\section*{Limits and crossovers of the Barrett permittivity for bulk SrTiO$_3$ at 4 K}

\subsection*{Question}

I need the zero-field permittivity of bulk SrTiO$_3$ at 4 K for a capacitor model. A Curie--Weiss law $C/(T-T_0)$ with positive $T_0$ diverges on cooling to $T_0$. Barrett's form replaces $T$ by $(T_1/2)\coth(T_1/2T)$ and stays finite if $T_1/2>T_0$. Where do $C$, $T_0$ and $T_1$ come from, what happens when each is small or large, and where does one regime hand over to the next? How strongly does the 4 K value depend on parameters I have to assume?

\subsection*{Answer}

There are two crossover temperatures. The high- and low-temperature laws intersect at $T_1/2$, whereas the susceptibility falls to half its plateau at $T_*=T_1/\ln(1+T_1/D)$, with $D=T_1/2-T_0$. The smaller $D$ is, the larger the plateau and its sensitivity to the parameters.

\textbf{Where the parameters come from.} Give each unit cell a soft-mode coordinate $x$ with mass $m$, charge $q$, stiffness $\kappa>0$ and quartic coefficient $b>0$. With $n$ cells per volume and a dimensionless mean-field coupling $\lambda$ (SI units),
\begin{equation}
H=\frac{p^2}{2m}+\frac{\kappa x^2}{2}+\frac{b x^4}{4}-qxF,\qquad F=E+\frac{\lambda P}{\varepsilon_0},\qquad P=nq\langle x\rangle .
\end{equation}
The mean force vanishes in equilibrium. Writing $x=X+u$ with $\langle u\rangle=0$ gives
\begin{equation}
\kappa X+b\left(X^3+3X\langle u^2\rangle+\langle u^3\rangle\right)=qF .
\end{equation}
Keep terms linear in $X$ and first order in $b$. The moments then take their harmonic values: $\langle u^3\rangle=0$ and
\begin{equation}
\kappa\langle u^2\rangle=k_B\Theta,\qquad \Theta=\frac{T_1}{2}\coth\frac{T_1}{2T},\qquad T_1=\frac{\hbar}{k_B}\sqrt{\frac{\kappa}{m}} .
\end{equation}
Inserting $F$ and solving for $\chi=P/(\varepsilon_0E)$ gives
\begin{equation}
\chi=\frac{g}{1-\lambda g+\Theta/T_b}=\frac{C}{\Theta-T_0},\qquad k=k_b+\chi,
\end{equation}
\begin{equation}
g=\frac{nq^2}{\varepsilon_0\kappa},\qquad T_b=\frac{\kappa^2}{3bk_B},\qquad C=gT_b,\qquad T_0=(\lambda g-1)T_b .
\end{equation}
Here $k_b$ is a temperature-independent background. The premises are zero field, mean-field coupling, $\Theta>T_0$, and anharmonicity so weak that terms of order $b^2$ are small even beside the net stiffness $\kappa(\Theta-T_0)/T_b$.

\textbf{Dimensional analysis.} $T$, $T_1$, $T_0$ and $C$ are all temperatures, so $\chi$ depends on three ratios:
\begin{equation}
\chi=\frac{C}{T_1}\,\frac{1}{\tfrac12\coth(1/2t)-\tau},\qquad t=\frac{T}{T_1},\quad \tau=\frac{T_0}{T_1}.
\end{equation}
$C$ is a multiplier. If $C\gg k_b(\Theta-T_0)$, the soft mode dominates and $k=\chi[1+k_b(\Theta-T_0)/C]$; in the opposite limit $k$ tends to $k_b$, with $\chi$ as the correction. The handover is at $C=k_b(\Theta-T_0)$.

The mass enters through $T_1\propto m^{-1/2}$ and leaves $C$ and $T_0$ unchanged when the other microscopic constants are fixed. Both $C$ and $T_0$ scale as $1/b$. For $b\to0$ and $\lambda g<1$, the susceptibility therefore tends to $g/(1-\lambda g)$, with relative correction $-\Theta/[T_b(1-\lambda g)]$.

\textbf{Temperature against $T_1$.} For $T\gg T_1$, use $\coth z=1/z+z/3+\dots$:
\begin{equation}
\Theta=T+\frac{T_1^2}{12T}+\dots,\qquad
\chi=\frac{C}{T-T_0}\left[1-\frac{T_1^2}{12T(T-T_0)}+\dots\right].
\end{equation}
The second expansion also requires its correction to be small. This is the Curie--Weiss regime, reached equally by letting $T_1\to0$ at fixed $T>T_0$.

For low temperature, separate the zero-point and thermal parts:
\begin{equation}
\Theta=\frac{T_1}{2}+N,\qquad N=\frac{T_1}{e^{T_1/T}-1},\qquad \chi=\frac{C}{D+N}.
\end{equation}
If $D>0$, then for $T\ll T_1$ and $N\ll D$,
\begin{equation}
\chi=\frac{C}{D}\left[1-\frac{T_1}{D}e^{-T_1/T}+\dots\right].
\end{equation}
The approach to the plateau is exponential. When $T_1$ is large compared with both $T$ and $|T_0|$, the plateau becomes $(2C/T_1)(1+2T_0/T_1+\dots)$.

\textbf{The parameter $T_0$.} Its regimes are:
\begin{itemize}
\item $-T_0\gg\Theta$: $\chi=(C/|T_0|)(1-\Theta/|T_0|+\dots)$, so temperature enters as a correction.
\item $|T_0|\ll\Theta$: $\chi=(C/\Theta)(1+T_0/\Theta+\dots)$.
\item $T_0\to T_1/2$ from below: the plateau $C/D$ diverges. At fixed $T>0$ the limit is finite, $\chi=(C/N)(1-D/N+\dots)$.
\item $T_0>T_1/2$: the denominator vanishes on cooling to
\begin{equation}
T_c=\frac{T_1}{\ln\dfrac{2T_0+T_1}{2T_0-T_1}},
\end{equation}
and the formula applies above $T_c$. For $T_0\gg T_1$, $T_c=T_0-T_1^2/(12T_0)+\dots$.
\end{itemize}

\textbf{Where the crossovers lie.} Equating $C/(T-T_0)$ with $C/D$ gives $T=T_1/2$, independent of $T_0$. The half-plateau condition is instead $N=D$, hence
\begin{equation}
T_*=\frac{T_1}{\ln(1+T_1/D)} .
\end{equation}
As $D\to0$, $T_*$ goes to zero logarithmically. For $D\gg T_1$ it tends to $D+T_1/2$, the Curie--Weiss answer.

\textbf{Numbers for SrTiO$_3$.} I assume $T_1=80$ K and $T_0=35$ K, and take room temperature as an assumed 300 K. The compiled static value $k=310$ at room temperature (Hong 2013) then fixes $C$. For $k_b$ I use the compiled high-frequency value 5.2 (Pishtshev 2010), assumed independent of temperature. The results below belong to this calibrated model:
\begin{equation}
C=(k_R-k_b)(\Theta_R-T_0),
\end{equation}
where the subscript $R$ denotes room temperature. This gives $C=$ 8.13 × 10⁴ K and $D=$ 5 K. At 4 K,
\begin{equation}
k=k_b+\frac{C}{\Theta-T_0},
\end{equation}
which evaluates to $k=$ 1.63 × 10⁴. The thermal correction lowers $\chi$ from its plateau by 33.0 parts per billion, and the background supplies 0.0320 percent of $k$.

The susceptibility $\chi$ is plotted against temperature with $T_1=80$ K, $T_0=35$ K and $C=$ 8.13 × 10⁴ K held fixed, together with its two limiting laws, the plateau $C/D$ below $T_1/2$ and Curie--Weiss above. The full curve has already fallen to half the plateau at $T_*$, and at $T_1/2$, where the limiting laws meet, it lies well below both. Towards room temperature it merges with the Curie--Weiss law.

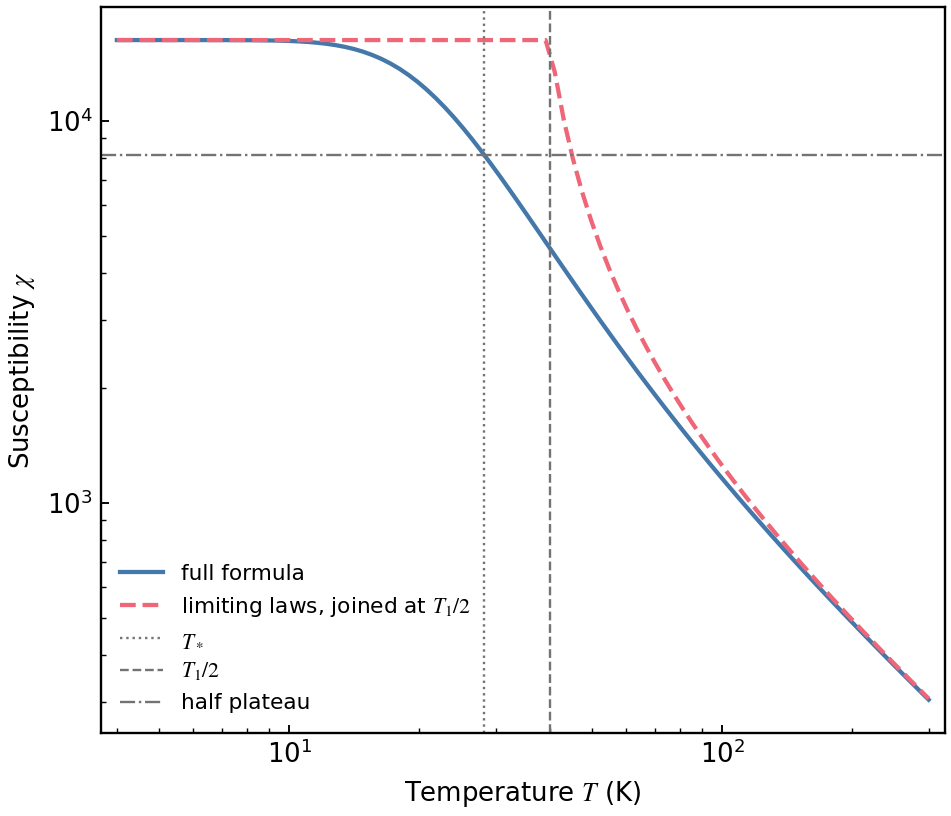

\begin{center}
\begin{tabular}{llll}
Point & $T$ (K) & $\chi$, full formula & $C/(T-T_0)$\\
\hline
Setting & 4 & 1.63 × 10⁴ & outside $T>T_0$\\
$T_*$ & 28.2 & 8130 & outside $T>T_0$\\
$T_1/2$ & 40 & 4640 & 1.63 × 10⁴\\
$T_1$ & 80 & 1580 & 1810\\
Room & 300 & 305 & 307
\end{tabular}
\end{center}

At $T_1/2$ the Curie--Weiss law equals the plateau by construction, while the full susceptibility is 28.5 percent of it. At room temperature the leading quantum correction to Curie--Weiss is $-$0.671 percent.

\textbf{How far to trust the assumed parameters.} Raise $T_0$ by 1 K and recalibrate $C$ to the same room-temperature value: $k$ at 4 K changes from 1.63 × 10⁴ to 2.03 × 10⁴. The room-temperature datum alone therefore does not determine the low-temperature permittivity.

The mass dependence shows the same amplification. With the other microscopic constants fixed,
\begin{equation}
\frac{d\ln(C/D)}{d\ln m}=\frac{T_1}{4D},\qquad \frac{m_c}{m}=\left(\frac{T_1}{2T_0}\right)^2,
\end{equation}
where $m_c$ is the mass at which the plateau diverges, for $T_0>0$. Here the logarithmic slope is 4 and $m_c/m=$ 1.31. Both follow from the small difference $D$ between the zero-point term $T_1/2$ and $T_0$.